\section*{Quasi-cubic model of the wurtzite valence band}

\textbf{Problem.} Classify the $p$-like valence states of a wurtzite crystal at the zone centre and find their energies in the quasi-cubic model. For each level, find the ratio of the oscillator strengths for light polarised parallel and perpendicular to the $c$ axis. Evaluate the results for a model of AlN with negative crystal-field splitting.

\subsection*{1. Premises and conventions}

The $z$ axis lies along $c$. All energies are electron energies, so the top of the valence band is the highest valence level. The free-electron mass is $m_0$, the Pauli matrices are $\boldsymbol\sigma$, and $\uparrow,\downarrow$ are the eigenstates of $\sigma_z$. The results hold under four premises.

\begin{enumerate}
\item[P1.] An electron has a real, static, periodic potential energy $V(\mathbf r)$ with the symmetry of wurtzite, and its wave vector is $\mathbf k=0$. Lattice translations then act as the identity, and the states carry representations of the point group $C_{6v}$.
\item[P2.] Without spin, the valence states are three real orthonormal Bloch functions $X,Y,Z$ that transform like $x,y,z$, and the conduction state is a real invariant function $S$. The spin--orbit interaction is diagonalised among the six valence states with spin, and its coupling to other bands is omitted.
\item[P3.] The spin--orbit and interband momentum matrix elements are isotropic, as they are in a cubic crystal. The hexagonal symmetry enters through the energy difference between $X,Y$ and $Z$. This is the quasi-cubic premise. The spin--orbit splitting $\Delta_{\rm so}$ is taken positive.
\item[P4.] Light with its electric field along the real unit vector $\mathbf e$ couples through $\mathbf e\cdot\mathbf p$ (electric-dipole approximation). It lifts an electron from the full valence band to the empty conduction band, and the electron--hole interaction is omitted.
\end{enumerate}

\subsection*{2. Classification in the double group}

Call the invariant representation $\Gamma_1$; it is carried by $S$ and by $Z$. Call the representation of the pair $(X,Y)$ $\Gamma_5$. Its character is $2\cos\varphi$ for a rotation by $\varphi$ about $z$, and zero for a mirror.

With spin, a rotation by $2\pi$ changes the sign of a state, and the group becomes the double group of order 24. Consider a pair of states with angular momentum $\pm m$ about $z$, in units of $\hbar$, with $m$ half-integer. A rotation multiplies them by $e^{\mp im\varphi}$ and a mirror interchanges them up to phases, so the characters are $2\cos m\varphi$ and zero. The pairs with $m=1/2$, $5/2$ and $3/2$ define $\Gamma_7$, $\Gamma_8$ and $\Gamma_9$, respectively. With rotation angles in $-\pi<\varphi\le\pi$ the characters are
\begin{equation}
\begin{array}{c|ccccc}
 & E & 2C_6 & 2C_3 & C_2 & 6\ \text{mirrors}\\ \hline
\Gamma_1 & 1 & 1 & 1 & 1 & 1\\
\Gamma_5 & 2 & 1 & -1 & -2 & 0\\
\Gamma_7 & 2 & \sqrt3 & 1 & 0 & 0\\
\Gamma_8 & 2 & -\sqrt3 & 1 & 0 & 0\\
\Gamma_9 & 2 & 0 & -2 & 0 & 0\\ \hline
\Gamma_5\otimes\Gamma_7 & 4 & \sqrt3 & -1 & 0 & 0
\end{array}
\label{eq:table}
\end{equation}
An added rotation by $2\pi$ reverses the sign of each spinor character and leaves the product of two of them unchanged. The multiplicity of $\Gamma_i$ in a spinor representation with character $\chi$ is therefore an average over the 12 listed operations $g$:
\begin{equation}
n_i=\frac1{12}\sum_g\chi_i(g)^*\,\chi(g).
\label{eq:mult}
\end{equation}
Each of $\Gamma_7,\Gamma_8,\Gamma_9$ has unit norm in this scalar product and is thus irreducible.

The spin functions carry $\Gamma_7$, so $S$ and $Z$ with spin each give $\Gamma_1\otimes\Gamma_7=\Gamma_7$. For $(X,Y)$ with spin, the last row of \eqref{eq:table} inserted in \eqref{eq:mult} gives
\begin{equation}
n_7=\frac{8+6-2}{12}=1,\qquad n_8=\frac{8-6-2}{12}=0,\qquad n_9=\frac{8+0+4}{12}=1 .
\end{equation}
The six valence states therefore form three doublets:
\begin{equation}
(\Gamma_5\oplus\Gamma_1)\otimes\Gamma_7=\Gamma_9\oplus\Gamma_7\oplus\Gamma_7 .
\label{eq:decomp}
\end{equation}

The same products give the selection rules. A matrix element to the $\Gamma_7$ conduction level vanishes unless the valence representation occurs in the product of $\Gamma_7$ with the representation of the operator. Since $p_z$ carries $\Gamma_1$ and $(p_x,p_y)$ carries $\Gamma_5$, the transition from $\Gamma_9$ is forbidden for $\mathbf e\parallel c$ and allowed for $\mathbf e\perp c$. Transitions from $\Gamma_7$ are allowed in both polarisations.

\subsection*{3. The Hamiltonian}

In the basis $X,Y,Z$ define the dimensionless angular-momentum matrices $(L_k)_{ij}=-i\epsilon_{kij}$, where $\epsilon_{kij}$ is the Levi-Civita symbol. They have $\mathbf L^2=2$ and $L_z^2=\mathrm{diag}(1,1,0)$.

\emph{Crystal field.} By Schur's lemma the spin-free Hamiltonian does not mix $\Gamma_5$ with $\Gamma_1$, and it gives $X$ and $Y$ a common energy. With the zero of energy at the spin-free level of $Z$,
\begin{equation}
H_{\rm cr}=\Delta_{\rm cr}L_z^2,\qquad \Delta_{\rm cr}=E_{X,Y}-E_Z .
\end{equation}
A negative $\Delta_{\rm cr}$ thus places $Z$ above $X$ and $Y$.

\emph{Spin--orbit interaction.} With $c_0$ the speed of light,
\begin{equation}
H_{\rm so}=\boldsymbol\Lambda\cdot\boldsymbol\sigma,\qquad
\boldsymbol\Lambda=\frac{\hbar}{4m_0^2c_0^2}\,\nabla V\times\mathbf p .
\end{equation}
Each $\Lambda_k$ is Hermitian and, because $\mathbf p=-i\hbar\nabla$, has imaginary matrix elements between real functions. Its matrix is therefore imaginary and antisymmetric. The three $L_l$ span all such matrices, so $\Lambda_k=\sum_l\lambda_{kl}L_l$ with real $\lambda_{kl}$.

Both $\boldsymbol\Lambda$ and $\mathbf L$ transform as axial vectors, so $\lambda_{kl}$ is a second-rank tensor invariant under $C_{6v}$. The sixfold rotation removes the elements that join $z$ to $x$ or $y$, and it reduces the in-plane block to a multiple of the unit matrix plus an antisymmetric part. A mirror reverses that antisymmetric part, which must then vanish. Two constants remain:
\begin{equation}
H_{\rm so}=\lambda_\parallel L_z\sigma_z+\lambda_\perp(L_x\sigma_x+L_y\sigma_y).
\end{equation}
By P3 they are equal, and we write $\lambda_\parallel=\lambda_\perp=\Delta_{\rm so}/3$. With $\mathbf J=\mathbf L+\boldsymbol\sigma/2$, the operator $\mathbf L\cdot\boldsymbol\sigma$ has the eigenvalues $j(j+1)-2-3/4$, which are $1$ for $j=3/2$ and $-2$ for $j=1/2$. The factor $1/3$ thus makes $\Delta_{\rm so}$ the splitting at zero crystal field. The Hamiltonian of the model is
\begin{equation}
H=\Delta_{\rm cr}L_z^2+\frac{\Delta_{\rm so}}{3}\,\mathbf L\cdot\boldsymbol\sigma .
\label{eq:H}
\end{equation}

\subsection*{4. Energy levels}

Introduce the eigenstates of $L_z$,
\begin{equation}
|\pm1\rangle=\mp\frac{X\pm iY}{\sqrt2},\qquad |0\rangle=Z .
\label{eq:basis}
\end{equation}
With $L_\pm=L_x\pm iL_y$ and $s_\pm=(\sigma_x\pm i\sigma_y)/2$ one has
\begin{equation}
\mathbf L\cdot\boldsymbol\sigma=L_z\sigma_z+L_+s_-+L_-s_+,\qquad L_\pm|0\rangle=\sqrt2\,|\pm1\rangle ,
\end{equation}
where $s_-$ turns $\uparrow$ into $\downarrow$ and $s_+$ does the reverse. Every term of \eqref{eq:H} conserves $J_z$, so $H$ separates into blocks with $J_z=\pm3/2$ and $J_z=\pm1/2$.

The states $|{+1},\uparrow\rangle$ and $|{-1},\downarrow\rangle$ have $J_z=\pm3/2$ and form the $\Gamma_9$ doublet. Both spin-flip terms annihilate them, and $L_z\sigma_z=1$ for each, so
\begin{equation}
E_9=\Delta_{\rm cr}+\frac{\Delta_{\rm so}}3 .
\end{equation}

The $\Gamma_7$ states have $J_z=1/2$, with basis $|{+1},\downarrow\rangle,|0,\uparrow\rangle$, or $J_z=-1/2$, with basis $|{-1},\uparrow\rangle,|0,\downarrow\rangle$. In either basis $L_z\sigma_z$ is $-1$ for the first state and zero for the second, and the spin-flip terms join the two with the element $\sqrt2$. Both blocks are therefore
\begin{equation}
H_7=\begin{pmatrix}\Delta_{\rm cr}-\Delta_{\rm so}/3&\sqrt2\,\Delta_{\rm so}/3\\ \sqrt2\,\Delta_{\rm so}/3&0\end{pmatrix}.
\label{eq:H7}
\end{equation}
Let $\delta=E_9-E$ be the depth of a $\Gamma_7$ level below $\Gamma_9$, and let $(u,w)$ be its eigenvector. The eigenvalue problem for $E_9-H_7$ reads
\begin{equation}
\begin{pmatrix}2\Delta_{\rm so}/3&-\sqrt2\,\Delta_{\rm so}/3\\ -\sqrt2\,\Delta_{\rm so}/3&\Delta_{\rm cr}+\Delta_{\rm so}/3\end{pmatrix}
\begin{pmatrix}u\\ w\end{pmatrix}=\delta\begin{pmatrix}u\\ w\end{pmatrix}.
\label{eq:eig}
\end{equation}
The trace of this matrix is $\Delta_{\rm so}+\Delta_{\rm cr}$. In its determinant the terms $\pm2\Delta_{\rm so}^2/9$ cancel and leave $\tfrac23\Delta_{\rm so}\Delta_{\rm cr}$. Hence
\begin{equation}
\delta^2-(\Delta_{\rm so}+\Delta_{\rm cr})\,\delta+\tfrac23\Delta_{\rm so}\Delta_{\rm cr}=0 .
\label{eq:quad}
\end{equation}
Denote the upper and lower $\Gamma_7$ levels by $\Gamma_{7,+}$ and $\Gamma_{7,-}$, with energies $E_+$ and $E_-$. The roots of \eqref{eq:quad} are
\begin{equation}
\boxed{\;\delta_\pm=E_9-E_\pm=\frac{\Delta_{\rm so}+\Delta_{\rm cr}}2\mp\frac12\sqrt{(\Delta_{\rm so}+\Delta_{\rm cr})^2-\frac83\Delta_{\rm so}\Delta_{\rm cr}}\;}
\label{eq:levels}
\end{equation}
The square root is the separation $R=E_+-E_-$. It is real and nonzero, because
\begin{equation}
R^2=\left(\Delta_{\rm cr}-\frac{\Delta_{\rm so}}3\right)^2+\frac89\Delta_{\rm so}^2>0 .
\label{eq:R}
\end{equation}

The order of the levels follows from the sum and product of the roots of \eqref{eq:quad}. For $\Delta_{\rm cr}>0$ both are positive, so both roots are positive and the order from the top is $\Gamma_9,\Gamma_7,\Gamma_7$. For $\Delta_{\rm cr}<0$ the product is negative, so $\delta_+<0<\delta_-$ and the order is $\Gamma_7,\Gamma_9,\Gamma_7$.

The straight $\Gamma_9$ line crosses $\Gamma_{7,+}$ at $\Delta_{\rm cr}=0$ in the figure, which shows $E_9$ and $E_\pm$ against $\Delta_{\rm cr}$ for an assumed $\Delta_{\rm so}=20$ meV, so the symmetry of the top level changes with the sign of the crystal field. The two $\Gamma_7$ levels are coupled by the spin--orbit interaction and avoid each other. By \eqref{eq:R} they come closest at $\Delta_{\rm cr}=\Delta_{\rm so}/3$, where $R=2\sqrt2\,\Delta_{\rm so}/3=18.9$ meV.

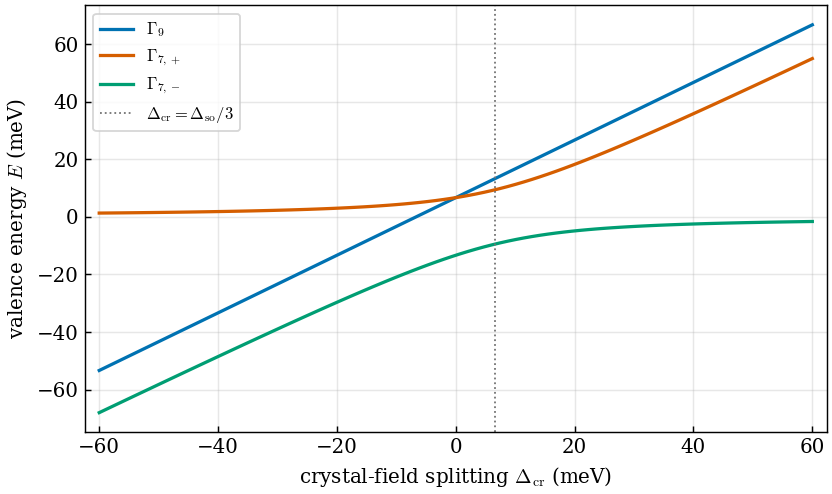

\subsection*{5. Eigenvectors}

Equation \eqref{eq:R} and $\Delta_{\rm so}>0$ allow a mixing angle $0<\theta<\pi/2$ to be defined by
\begin{equation}
\cos2\theta=\frac{\Delta_{\rm so}/3-\Delta_{\rm cr}}{R},\qquad \sin2\theta=\frac{2\sqrt2\,\Delta_{\rm so}}{3R}.
\label{eq:theta}
\end{equation}
The block \eqref{eq:H7} then becomes
\begin{equation}
H_7=\frac{\Delta_{\rm cr}-\Delta_{\rm so}/3}{2}\begin{pmatrix}1&0\\0&1\end{pmatrix}
+\frac R2\begin{pmatrix}-\cos2\theta&\sin2\theta\\ \sin2\theta&\cos2\theta\end{pmatrix}.
\end{equation}
By the addition theorems, the last matrix has the eigenvector $(\sin\theta,\cos\theta)$ with eigenvalue $+1$ and the eigenvector $(\cos\theta,-\sin\theta)$ with eigenvalue $-1$. The states with $J_z=1/2$ are thus
\begin{equation}
\begin{aligned}
|\Gamma_{7,+}\rangle&=\sin\theta\,|{+1},\downarrow\rangle+\cos\theta\,|0,\uparrow\rangle,\\
|\Gamma_{7,-}\rangle&=\cos\theta\,|{+1},\downarrow\rangle-\sin\theta\,|0,\uparrow\rangle .
\end{aligned}
\label{eq:states}
\end{equation}
Their partners with $J_z=-1/2$ have the same coefficients on $|{-1},\uparrow\rangle$ and $|0,\downarrow\rangle$.

\subsection*{6. Oscillator strengths}

The elements of $p_x,p_y,p_z$ between $S$ and $X,Y,Z$ form an invariant second-rank tensor. By the argument of Section 3 it is diagonal, with
\begin{equation}
\langle S|p_x|X\rangle=\langle S|p_y|Y\rangle=P_\perp,\qquad \langle S|p_z|Z\rangle=P_\parallel .
\end{equation}
Premise P3 sets $P_\perp=P_\parallel=P$, which we take to be nonzero. For a transition of energy $\hbar\omega$, define the oscillator strength $f$ and the weight $W$ by summing over the conduction spin $s$ and averaging over the two states $v$ of the valence doublet:
\begin{equation}
f=\frac{2|P|^2}{m_0\hbar\omega}\,W,\qquad
W=\frac1{2|P|^2}\sum_{v,s}\bigl|\langle S,s|\mathbf e\cdot\mathbf p|v\rangle\bigr|^2 .
\label{eq:f}
\end{equation}

For $\mathbf e\parallel c$ the operator connects $S$ to $|0\rangle$ with the element $P$, and its elements with $|\pm1\rangle$ vanish. For $\mathbf e=(\cos\phi,\sin\phi,0)$ the element with $|0\rangle$ vanishes, and \eqref{eq:basis} gives
\begin{equation}
\langle S|\mathbf e\cdot\mathbf p|\pm1\rangle=\mp\frac{P}{\sqrt2}\,e^{\pm i\phi},
\end{equation}
whose modulus is independent of $\phi$. The operator leaves the spin unchanged. A doublet with amplitude $u$ on $|\pm1\rangle$ and $w$ on $|0\rangle$ therefore has $W_\parallel=w^2$ and $W_\perp=u^2/2$. The $\Gamma_9$ doublet has $u=1$, $w=0$, and \eqref{eq:states} supplies the other amplitudes:
\begin{equation}
\begin{array}{c|cc}
 & W_\parallel & W_\perp\\ \hline
\Gamma_9 & 0 & \tfrac12\\
\Gamma_{7,+} & \cos^2\theta & \tfrac12\sin^2\theta\\
\Gamma_{7,-} & \sin^2\theta & \tfrac12\cos^2\theta
\end{array}
\label{eq:weights}
\end{equation}
Each column sums to one, and the zero reproduces the selection rule of Section 2.

For a given level the prefactor in \eqref{eq:f} is common to both polarisations, so $\rho=f_\parallel/f_\perp=2w^2/u^2$. The first row of \eqref{eq:eig} gives
\begin{equation}
\frac wu=\frac{2\Delta_{\rm so}/3-\delta}{\sqrt2\,\Delta_{\rm so}/3}=\frac1{\sqrt2}\left(2-\frac{3\delta}{\Delta_{\rm so}}\right).
\end{equation}
The polarisation ratios are therefore
\begin{equation}
\boxed{\;\rho_9=0,\qquad \rho_\pm=\left(2-\frac{3\delta_\pm}{\Delta_{\rm so}}\right)^2\;}
\label{eq:ratio}
\end{equation}
By \eqref{eq:weights} the same ratios are $\rho_+=2\cot^2\theta$ and $\rho_-=2\tan^2\theta$, so that $\rho_+\rho_-=4$. For $\Delta_{\rm cr}<0$ we found $\delta_+<0$, which implies $\rho_+>4$ and $\rho_-<1$. The top level then couples more strongly to light polarised along $c$, and the two deeper levels couple more strongly to light polarised perpendicular to it.

\subsection*{7. Two limits}

For $\Delta_{\rm cr}=0$, equation \eqref{eq:levels} gives $\delta_+=0$ and $\delta_-=\Delta_{\rm so}$: the $j=3/2$ quartet lies above the $j=1/2$ doublet. Here $\cos^2\theta=2/3$, so the quartet has the total weight $2/3$ and the doublet the weight $1/3$ in either polarisation. The absorption is then isotropic.

For a large negative crystal field put $\eta=\Delta_{\rm so}/|\Delta_{\rm cr}|$. Then $R=|\Delta_{\rm cr}|\sqrt{1+2\eta/3+\eta^2}$, and the binomial series gives
\begin{equation}
\frac{\delta_+}{|\Delta_{\rm cr}|}=-1+\frac\eta3-\frac{2\eta^2}9+O(\eta^3),\qquad
\frac{\delta_-}{|\Delta_{\rm cr}|}=\frac{2\eta}3+\frac{2\eta^2}9+O(\eta^3).
\end{equation}
Inserting the first series in \eqref{eq:ratio} yields $\sqrt{\rho_+}=3/\eta+1+O(\eta)$. As $\eta\to0$ the top level becomes a pure $Z$ state, and the spacing of the two deeper levels tends to $2\Delta_{\rm so}/3$.

\subsection*{8. Numerical illustration: a model of AlN}

Take the assumed model parameters $\Delta_{\rm cr}=-220$ meV and $\Delta_{\rm so}=20$ meV. The compiled room-temperature band gap of AlN, $E_g=6.015$ eV (Feneberg 2010), is identified with the distance from the top valence level to the conduction level. The splittings and strengths below rest on the assumed parameters and are those of the model.

Equations \eqref{eq:levels} and \eqref{eq:theta} give
\begin{equation}
\begin{aligned}
R&=227.4\ \text{meV}, & \theta&=2.38^\circ,\\
\delta_+&=-213.7\ \text{meV}, & \delta_-&=13.7\ \text{meV}.
\end{aligned}
\end{equation}
The top level is $\Gamma_{7,+}$. The transition energies from $\Gamma_{7,+}$, $\Gamma_9$ and $\Gamma_{7,-}$ are $E_g$, $E_g-\delta_+$ and $E_g+R$, respectively. With \eqref{eq:weights} and \eqref{eq:ratio} the three transitions are
\begin{equation}
\begin{array}{c|cccc}
\text{level} & \hbar\omega\ (\text{eV}) & W_\parallel & W_\perp & f_\parallel/f_\perp\\ \hline
\Gamma_{7,+} & 6.015 & 0.9983 & 0.00086 & 1160\\
\Gamma_9 & 6.229 & 0 & \tfrac12 & 0\\
\Gamma_{7,-} & 6.242 & 0.00172 & 0.4991 & 0.00345
\end{array}
\end{equation}
In this model the lowest transition is 1160 times as strong for $\mathbf e\parallel c$ as for $\mathbf e\perp c$. The transitions from $\Gamma_9$ and $\Gamma_{7,-}$, which lie 213.7 meV and 227.4 meV above it, together carry 99.91\,\% of the weight for $\mathbf e\perp c$.